**Wall temperature in a liquid-filled gap between two unequally heated dies**

Dear colleague,

When two dies share one coolant gap, the temperature of each wall depends on both heat fluxes. With fluxes $q_1$ and $q_2$ into the liquid, a gap $b$ and a liquid conductivity $k$, wall 1 exceeds the bulk liquid temperature by

$$T_1-T_m=\frac{2b}{k}\,\frac{26\,q_1-9\,q_2}{140}.$$

The derivation follows, and then the case of a powered die facing an idle one.

## Premises and conventions

The coordinate $x$ runs along the flow and $y$ across the gap, with wall 1 at $y=0$ and wall 2 at $y=b$. I write $\eta=y/b$. A flux is positive when heat enters the liquid. The premises are:

1. The flow is steady, laminar and developed, and nothing varies across the width of the dies.
2. The liquid is Newtonian and incompressible, with constant viscosity $\mu$, density $\rho$, specific heat $c$ and conductivity $k$. It does not slip at the walls.
3. Viscous heating, buoyancy and radiation are left out.
4. The fluxes $q_1$ and $q_2$ are uniform along $x$.
5. The temperature field is developed: $\partial T/\partial x$ has the same constant value $G$ at every point.

The bulk temperature is the flow-weighted mean, with $U$ the mean velocity:

$$T_m(x)=\frac{1}{Ub}\int_0^b u\,T\,dy .$$

## Velocity

Let $P=-dp/dx$ be the constant pressure drop per length. The momentum balance is $\mu\,u''(y)=-P$. Two integrations with $u(0)=u(b)=0$ give

$$u=\frac{P}{2\mu}\,y(b-y),\qquad U=\frac1b\int_0^b u\,dy=\frac{Pb^2}{12\mu}.$$

Eliminating $P$ leaves

$$u=U\,w(\eta),\qquad w(\eta)=6\eta(1-\eta),\qquad \int_0^1 w\,d\eta=1 .$$

## Energy balance

By premise 5, $T=Gx+g(y)$. Hence $\partial^2T/\partial x^2=0$, and axial conduction drops out of the energy equation:

$$\rho c\,u\,G=k\,g''(y).$$

Fourier's law at the two walls, with the sign convention above, reads

$$-k\,g'(0)=q_1,\qquad k\,g'(b)=q_2 .$$

The second sign differs because heat entering at wall 2 travels towards smaller $y$. Integrating the energy equation across the gap gives

$$\rho c\,U b\,G=k\,g'(b)-k\,g'(0)=q_1+q_2 .$$

The bulk temperature also rises at the rate $G$, so the local excess $\theta=T-T_m$ depends on $\eta$ alone. Inserting $G$ and using $d/dy=b^{-1}d/d\eta$,

$$\theta''(\eta)=\frac{b}{k}(q_1+q_2)\,6\eta(1-\eta),\qquad \theta'(0)=-\frac{b\,q_1}{k}.$$

## Temperature profile

One integration from wall 1 yields

$$\theta'(\eta)=-\frac{b\,q_1}{k}+\frac bk(q_1+q_2)\,(3\eta^2-2\eta^3).$$

At $\eta=1$ the last bracket equals 1, so $\theta'(1)=b\,q_2/k$, and the condition at wall 2 is met. With $\theta_1=\theta(0)=T_1-T_m$, a second integration gives

$$\theta(\eta)=\theta_1-\frac{b\,q_1}{k}\,\eta+\frac bk(q_1+q_2)\left(\eta^3-\frac{\eta^4}{2}\right).$$

The constant $\theta_1$ follows from the definition of the bulk temperature, which requires $\int_0^1 w\,\theta\,d\eta=0$. The two integrals needed are

$$\int_0^1 6\eta(1-\eta)\,\eta\,d\eta=6\left(\frac13-\frac14\right)=\frac12,$$

$$\int_0^1 6\eta(1-\eta)\left(\eta^3-\frac{\eta^4}{2}\right)d\eta=6\left(\frac15-\frac14+\frac1{14}\right)=\frac{9}{70}.$$

Therefore

$$\theta_1=\frac bk\left[\frac{q_1}{2}-\frac{9}{70}(q_1+q_2)\right]=\frac bk\,\frac{26q_1-9q_2}{70},$$

which is the stated result. For $q_1\neq0$ and $\theta_1\neq0$, the Nusselt number based on the hydraulic diameter $2b$ is

$$\mathrm{Nu}_1=\frac{q_1\,(2b)}{k\,\theta_1}=\frac{140}{26-9\,q_2/q_1}.$$

Setting $\eta=1$ in the profile gives the other wall:

$$T_2-T_m=\frac{2b}{k}\,\frac{26\,q_2-9\,q_1}{140},\qquad T_1-T_2=\frac{b\,(q_1-q_2)}{2k}.$$

The minus sign in $\theta_1$ has a plain origin. At fixed $q_1$ and fixed $T_m$, extra heat from wall 2 raises the liquid near wall 2 relative to the mean, so the liquid at wall 1 lies lower relative to that mean. If $q_1+q_2>0$, both walls still get hotter downstream, because $T_m$ rises in proportion to $q_1+q_2$. For $q_1>0$ and $q_2=26q_1/9$, wall 1 sits at the bulk temperature while still delivering heat, and $\mathrm{Nu}_1$ diverges there.

## How far from the inlet the profile develops

Let the liquid enter at $x=0$ with uniform temperature $T_{in}$ and a developed velocity profile. Choose the developed field so that $T_m(0)=T_{in}$, and call the deviation from it $\delta(x,\eta)$. For this entry problem I add the premise that axial conduction is left out. Since the developed field already carries the wall fluxes,

$$\ell\,w\,\frac{\partial\delta}{\partial x}=\frac{\partial^2\delta}{\partial\eta^2},\qquad \ell=\frac{\rho c\,U b^2}{k},\qquad \frac{\partial\delta}{\partial\eta}=0\ \text{ at both walls}.$$

Separation gives modes $f_n(\eta)\,e^{-\lambda_n x/\ell}$ with

$$f_n''+\lambda_n w f_n=0,\qquad f_n'(0)=f_n'(1)=0 .$$

The constant mode, $\lambda_0=0$, is absent: its amplitude is $\int_0^1 w\,\delta(0,\eta)\,d\eta=T_{in}-T_m(0)=0$. To find the next eigenvalue, expand $f$ in $\cos(n\pi\eta)$ with $n=0,\dots,19$. Multiplying the equation by $\cos(m\pi\eta)$ and integrating by parts produces the matrix problem $Ka=\lambda Sa$, with

$$K_{mn}=\frac{n^2\pi^2}{2}\,\delta_{mn},\qquad S_{mn}=\int_0^1 w\cos(m\pi\eta)\cos(n\pi\eta)\,d\eta ,$$

where $\delta_{mn}$ is the Kronecker symbol. Its smallest non-zero eigenvalue is $\lambda_1=$ 13.66. Because the modes are orthogonal with weight $w$, the flow-weighted root-mean-square deviation shrinks at least by the factor $e^{-\lambda_1x/\ell}$ between the inlet and $x$.

## One powered die facing an idle die

Die 1 delivers $q_1=$ 1 W/cm² to the liquid. Die 2 is idle, and I take its wetted face as adiabatic at every point, so $q_2=0$. The gap is $b=$ 0.1 mm, the heated length is $L=$ 20 mm, the mean velocity is $U=$ 0.1 m/s and the inlet temperature is 300 K.

The coolant is a model dielectric liquid with assumed properties: conductivity $k=$ 0.065 W/(m K), density $\rho=$ 1600 kg/m³ and specific heat $c=$ 1100 J/(kg K). The temperatures below belong to this model.

First, the developed profile. The length scale is $\ell=$ 27.1 mm, so at the outlet the deviation has shrunk at least by the factor $e^{-\lambda_1L/\ell}=$ 4.2 × 10⁻⁵. I therefore use the developed field there.

The bulk liquid warms between inlet and outlet by

$$T_m(L)-T_{in}=\frac{q_1L}{\rho c\,U b}= 11.4\ \text{K}.$$

The powered wall lies above the bulk by

$$T_1-T_m=\frac{2b}{k}\,\frac{26\,q_1}{140}= 5.71\ \text{K},$$

which corresponds to $\mathrm{Nu}_1=140/26=$ 5.38. The idle wall has the excess

$$T_2-T_m=-\frac{2b}{k}\,\frac{9\,q_1}{140}= −1.98\ \text{K}.$$

| Outlet quantity | Temperature (K) |
|---|---|
| Powered wall, $T_1$ | 317.1 |
| Bulk liquid, $T_m$ | 311.4 |
| Idle wall, $T_2$ | 309.4 |

The idle wall is colder than the bulk liquid. For $q_2=0$ the slope of the profile is

$$\theta'(\eta)=-\frac{b\,q_1}{k}(1-\eta)^2(1+2\eta),$$

which is negative everywhere short of wall 2. The temperature thus falls all the way across the gap, and its minimum at the idle wall must lie below the flow-weighted mean. A sensor on the idle die at the outlet would therefore read 7.69 K below the powered wall. To infer the powered wall temperature from that reading, add $b\,q_1/(2k)$.

The liquid temperature at the outlet is plotted across the gap, from the powered wall at $\eta=0$ to the idle wall at $\eta=1$, for the model liquid with $q_1=$ 1 W/cm², $q_2=0$, $b=$ 0.1 mm, $L=$ 20 mm, $U=$ 0.1 m/s and an inlet at 300 K. The curve crosses the bulk temperature before mid-gap and flattens towards the idle wall, where it ends 1.98 K below the bulk value.

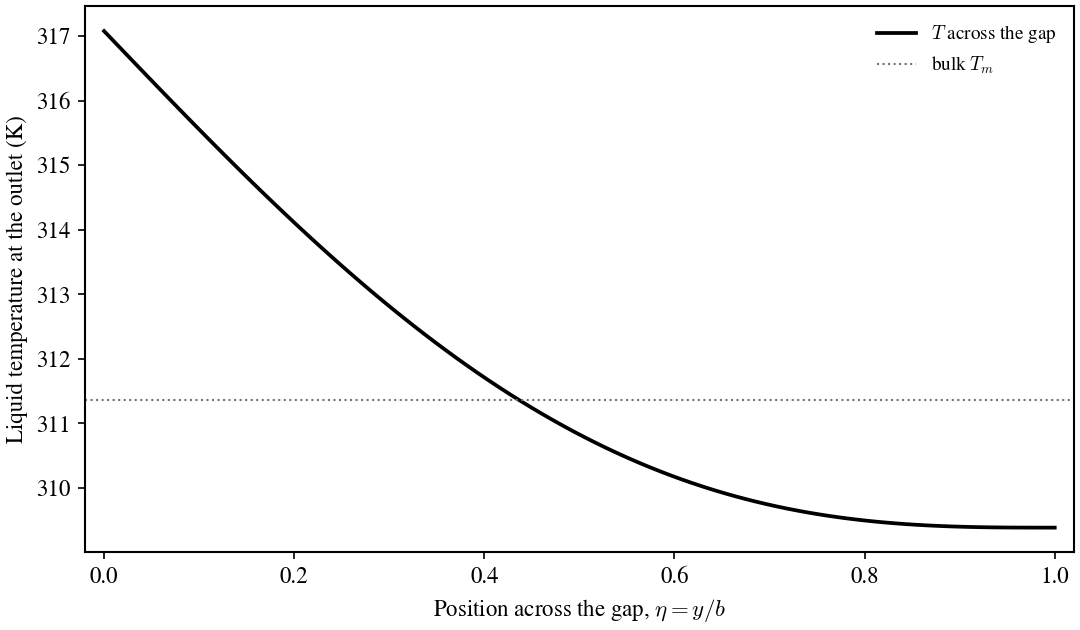

